\section*{Mapping-independent thermal safe power for $m$ active cores}

\textbf{Problem.} A chip has $N$ cores, of which $m$ are active. Find the greatest equal power per active core that keeps the temperature rise of every core within a limit $U$, whichever $m$ cores are active. Evaluate it for a model chip with an $8\times 8$ mesh of cores, half of them active.

\subsection*{Premises}

\begin{description}
\item[(P1)] The chip is in a steady state. Each core $i$ has one monitored point, and $\theta_i$ is the temperature there minus the ambient temperature. Heat transport is linear, so the rises superpose:
\begin{equation}
\theta_i=\sum_{j=1}^{N}R_{ij}\,p_j ,\qquad i=1,\dots,N.
\label{eq:linear}
\end{equation}
The power $p_j$ of core $j$ is prescribed and independent of temperature. The constant $R_{ij}$, in K/W, is the rise at core $i$ per unit power in core $j$. The row index thus marks where the temperature is read, and the column index where the heat enters. Symmetry of $R$ is not assumed.

\item[(P2)] All entries satisfy $R_{ij}\ge 0$, and at least one is positive.

\item[(P3)] A \emph{mapping} is a set $A$ of $m$ active cores, with $1\le m\le N$, and every such set is admissible. Each active core dissipates the same power $P\ge 0$, and each idle core dissipates zero power.

\item[(P4)] A power $P$ is \emph{safe} for a mapping if $\theta_i\le U$ for every core, active or idle. The allowed rise $U>0$ is the same for all cores.
\end{description}

The quantity sought, $P^*(m)$, is the greatest $P$ that is safe for all $\binom{N}{m}$ mappings.

\subsection*{Step 1. Safety of one mapping}

By (P3), $p_j=P$ for $j\in A$ and $p_j=0$ otherwise. Equation~\eqref{eq:linear} becomes
\begin{equation}
\theta_i=P\,\sigma_i(A),\qquad \sigma_i(A)=\sum_{j\in A}R_{ij}.
\label{eq:sigma}
\end{equation}
The $N$ inequalities of (P4) are equivalent to the single inequality for the largest rise. Since $P\ge 0$, the factor $P$ can be taken out of the maximum, and safety for $A$ is equivalent to
\begin{equation}
P\,\max_i\sigma_i(A)\le U .
\label{eq:one}
\end{equation}

\subsection*{Step 2. Safety of all mappings}

There are finitely many mappings, so requiring \eqref{eq:one} for each of them is equivalent to
\begin{equation}
P\,M\le U,\qquad M=\max_{|A|=m}\;\max_i\;\sigma_i(A).
\label{eq:all}
\end{equation}
Let $M'$ denote the same double maximum taken in the opposite order. Every pair $(i,A)$ satisfies $\sigma_i(A)\le M'$, including the pair that attains $M$, so $M\le M'$. Every pair also satisfies $\sigma_i(A)\le M$, including the pair that attains $M'$, so $M'\le M$. Hence
\begin{equation}
M=\max_i\;\max_{|A|=m}\;\sigma_i(A).
\label{eq:swap}
\end{equation}
The inner maximum now involves a single row of $R$.

\subsection*{Step 3. The worst mapping for one row}

Sort the entries of row $i$ in nonincreasing order, keeping repeated values and breaking ties in any way:
\begin{equation}
r_{i,1}\ge r_{i,2}\ge\dots\ge r_{i,N},\qquad
S_i(m)=\sum_{k=1}^{m}r_{i,k}.
\label{eq:sorted}
\end{equation}
Thus $S_i(m)$ is the sum of the $m$ largest entries of the row, the diagonal entry being sorted with the others.

A mapping selects $m$ distinct columns. Their places in the sorted row are integers $k_1<k_2<\dots<k_m$. Because $k_1\ge 1$ and each place exceeds the preceding one by at least 1, we have $k_\ell\ge\ell$. The ordering \eqref{eq:sorted} then gives $r_{i,k_\ell}\le r_{i,\ell}$, and summing over $\ell$ gives
\begin{equation}
\sigma_i(A)=\sum_{\ell=1}^{m}r_{i,k_\ell}\le\sum_{\ell=1}^{m}r_{i,\ell}=S_i(m).
\label{eq:bound}
\end{equation}
Let $A_i$ be the set of columns that hold the first $m$ places. It is an admissible mapping by (P3), and it has $k_\ell=\ell$, so it turns \eqref{eq:bound} into an equality. Therefore
\begin{equation}
\max_{|A|=m}\sigma_i(A)=\sigma_i(A_i)=S_i(m).
\label{eq:row}
\end{equation}

\subsection*{Step 4. The result}

Equations \eqref{eq:swap} and \eqref{eq:row} give $M=\max_i S_i(m)$. By (P2), $S_i(m)\ge r_{i,1}$ in every row, and $r_{i,1}>0$ in at least one row. Hence $M>0$, and \eqref{eq:all} may be divided by $M$. Under (P1)--(P4) the greatest power that is safe for every mapping is
\begin{equation}
\boxed{\;P^*(m)=\frac{U}{\max_{1\le i\le N}S_i(m)}\;}
\label{eq:tsp}
\end{equation}
The derivation also supplies a mapping that reaches the limit. Let $i^*$ be a row with the largest $S_i(m)$, and activate the set $A_{i^*}$. Equations \eqref{eq:sigma} and \eqref{eq:row} give
\begin{equation}
\theta_{i^*}=P\,S_{i^*}(m)=U\,\frac{P}{P^*(m)} .
\label{eq:tight}
\end{equation}
This rise equals $U$ at $P=P^*(m)$ and exceeds $U$ at any greater power. Such an excess violates (P4) whether core $i^*$ is active or idle.

\subsection*{Step 5. Two consequences}

\textbf{(a) Unequal powers and fewer cores.} Replace (P3) by the condition that at most $m$ cores dissipate, with individual powers $0\le p_j\le P^*(m)$. Add idle cores to these until they form a set $A$ of $m$ cores. Since $R_{ij}\ge 0$, raising any $p_j$ to $P^*(m)$ cannot lower any rise, so
\begin{equation}
\theta_i=\sum_{j\in A}R_{ij}\,p_j\le P^*(m)\,\sigma_i(A)\le P^*(m)\,S_i(m)\le U .
\label{eq:cap}
\end{equation}
Thus $P^*(m)$ is a safe cap on the power of each core in all these cases.

\textbf{(b) Dependence on $m$.} For $m<N$ we have $S_i(m+1)=S_i(m)+r_{i,m+1}$. The added entry is nonnegative, and it does not exceed the mean $S_i(m)/m$ of the entries before it. Hence
\begin{equation}
S_i(m)\le S_i(m+1)\le\frac{m+1}{m}\,S_i(m).
\end{equation}
Taking the maximum over $i$ preserves both inequalities, and \eqref{eq:tsp} turns them into
\begin{equation}
P^*(m+1)\le P^*(m),\qquad (m+1)\,P^*(m+1)\ge m\,P^*(m).
\label{eq:mono}
\end{equation}
As more cores are activated, the safe power per core cannot rise and the safe total power cannot fall.

\subsection*{Step 6. Numerical illustration: 64 cores, half active}

\textbf{Model.} The cores are squares of assumed side $a=2$~mm that tile an $8\times 8$ array without gaps, with integer coordinates $x,y=0,\dots,7$. They lie on the surface of a homogeneous half-space of assumed constant thermal conductivity $\kappa=150$~W/(m\,K). Each core injects its power uniformly over its square, the rest of the surface is adiabatic, and the temperature tends to ambient at large distance. The monitored points are the centres of the squares. The allowed rise is $U=45$~K, and $m=32$. All values below belong to this model.

\textbf{Resistance matrix.} Heat from a point source $Q$ on the surface flows radially through hemispheres of area $2\pi\rho^2$, which satisfies the adiabatic condition. Fourier's law gives $Q=-2\pi\rho^2\kappa\,d\theta/d\rho$, and integration with $\theta\to 0$ at infinity gives $\theta=Q/(2\pi\kappa\rho)$.

Let core $j$ be offset from core $i$ by $(u,v)$, in units of $a$. An element $a^2\,ds\,dt$ of core $j$ injects the power $p_j\,ds\,dt$ at the distance $a\sqrt{(u+s)^2+(v+t)^2}$ from the centre of core $i$. Superposition gives $R_{ij}=R_0\,c(u,v)$, with
\begin{equation}
R_0=\frac{1}{2\pi\kappa a},\qquad
c(u,v)=\int_{-1/2}^{1/2}\!\int_{-1/2}^{1/2}\frac{ds\,dt}{\sqrt{(u+s)^2+(v+t)^2}} .
\label{eq:kernel}
\end{equation}
Here $R_0=0.5305$~K/W. The integrand is positive, so (P2) holds. To evaluate the integral, define for nonzero $X$ and $Y$
\begin{equation}
H(X,Y)=X\,\mathrm{arsinh}\frac{Y}{|X|}+Y\,\mathrm{arsinh}\frac{X}{|Y|}.
\end{equation}
For $X,Y>0$, differentiation gives $\partial_X H=\mathrm{arsinh}(Y/X)$ and then $\partial_Y\partial_X H=(X^2+Y^2)^{-1/2}$. Moreover, $H$ tends to zero on both axes and is odd in each argument. It is therefore the signed integral of the inverse distance over the rectangle with opposite corners $(0,0)$ and $(X,Y)$. Combining four such rectangles gives
\begin{equation}
\begin{split}
c(u,v)={}&H(u+\tfrac12,v+\tfrac12)-H(u-\tfrac12,v+\tfrac12)\\
&-H(u+\tfrac12,v-\tfrac12)+H(u-\tfrac12,v-\tfrac12).
\end{split}
\label{eq:closed}
\end{equation}

\textbf{Worst row.} By \eqref{eq:kernel}, $c$ is even in each argument and symmetric under their exchange. For an integer $u\ge 0$ and $s>-\tfrac12$,
\begin{equation}
(u+1+s)^2-(u+s)^2=2(u+s)+1>0,
\end{equation}
so $c$ decreases as $|u|$ increases, and likewise as $|v|$ increases.

Along either axis, the eight absolute offsets from a given core contain 0 once and each positive integer at most twice. In increasing order they are therefore, term by term, at least $0,1,1,2,2,3,3,4$. The coordinates 3 and 4 attain this list. Pairing the sorted offsets along both axes matches each entry of any row with a distinct entry, at least as large, of the row of core $(3,3)$. This central core therefore has the largest $S_i(m)$ for every $m$.

\textbf{The 32 largest entries.} From core $(3,3)$ the offsets $u$ and $v$ each run from $-3$ to $4$. Grouping offsets that differ by signs or by exchange into classes, and using \eqref{eq:closed}, gives the following values in decreasing order.

\begin{center}
\begin{tabular}{cccc}
\hline
Class & $c(u,v)$ & Number of cores & Running count\\
\hline
$(0,0)$ & 3.5255 & 1 & 1\\
$(1,0)$ & 1.0380 & 4 & 5\\
$(1,1)$ & 0.7247 & 4 & 9\\
$(2,0)$ & 0.5051 & 4 & 13\\
$(2,1)$ & 0.4511 & 8 & 21\\
$(2,2)$ & 0.3555 & 4 & 25\\
$(3,0)$ & 0.3349 & 4 & 29\\
$(3,1)$ & 0.3176 & 8 & 37\\
$(3,2)$ & 0.2783 & 8 & 45\\
$(4,0)$ & 0.2506 & 2 & 47\\
\hline
\end{tabular}
\end{center}

The remaining classes are $(3,3)$ and $(4,1)$ to $(4,4)$. Since $c$ decreases with each absolute offset, their values lie below $c(3,2)$ and $c(4,0)$, respectively. The 32 largest entries are thus the 29 of the first seven classes and three of class $(3,1)$:
\begin{equation}
\begin{split}
\frac{\max_i S_i(32)}{R_0}={}&c(0,0)+4c(1,0)+4c(1,1)+4c(2,0)+8c(2,1)\\
&+4c(2,2)+4c(3,0)+3c(3,1)=19.92.
\end{split}
\end{equation}

\textbf{Safe power.} The largest row sum is $\max_i S_i(32)=10.57$~K/W, and \eqref{eq:tsp} gives
\begin{equation}
\boxed{\;P^*(32)=4.26\ \mathrm{W}\ \text{per active core}\;}
\end{equation}
The total is $32\,P^*(32)=136$~W, and it is safe for all $\binom{64}{32}$ mappings. One mapping that brings core $(3,3)$ to the limit consists of the $5\times 5$ block centred on it, the four cores at offsets $(\pm3,0)$ and $(0,\pm3)$, and the three at $(3,1)$, $(3,-1)$ and $(-3,1)$.

With all 64 cores active, the sum of \eqref{eq:closed} over the central row telescopes to the four corners of the chip:
\begin{equation}
\frac{\max_i S_i(64)}{R_0}=H(\tfrac92,\tfrac92)+2H(\tfrac92,\tfrac72)+H(\tfrac72,\tfrac72)=28.03.
\end{equation}
Hence $P^*(64)=3.03$~W, a total of 194~W. The power per core is lower and the total higher than for 32 cores, as \eqref{eq:mono} requires. Sharing this larger total among 32 cores would give each 6.05~W, and by \eqref{eq:tight} the worst mapping would then raise core $(3,3)$ by 64.0~K, above the allowed 45~K. The greatest equal power that is safe for every half-active mapping of the model chip is 4.26~W per core.

The safe power per core $P^*(m)$ and the safe total $m\,P^*(m)$ move apart from a common value of 24.1~W at $m=1$, the first falling and the second rising, as \eqref{eq:mono} requires. The figure shows both for the model chip, with $a=2$~mm, $\kappa=150$~W/(m\,K) and $U=45$~K, the values at integer $m$ being joined by lines. The power per core drops fastest at small $m$, where the worst mapping adds the nearest neighbours of the central core.

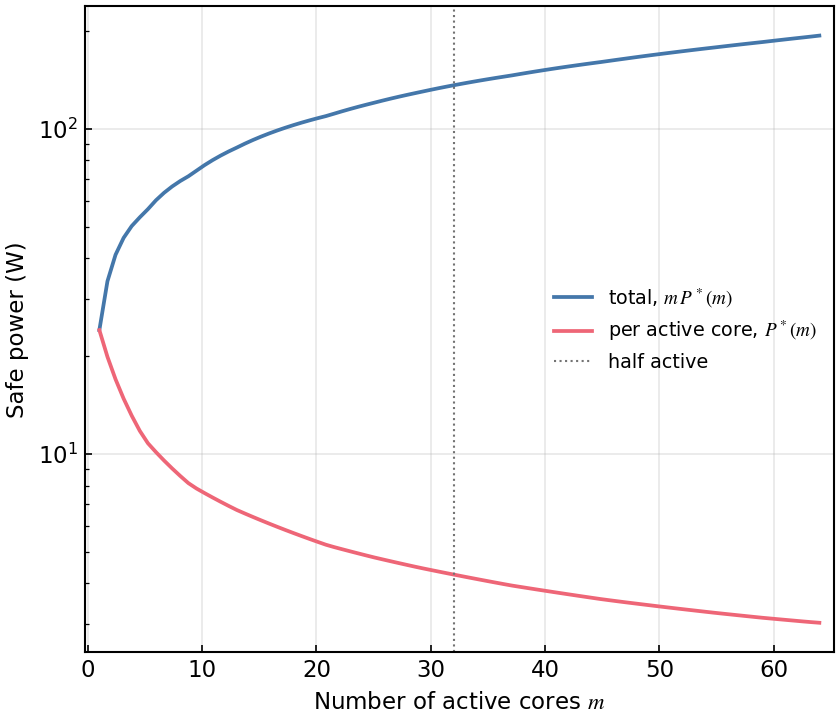

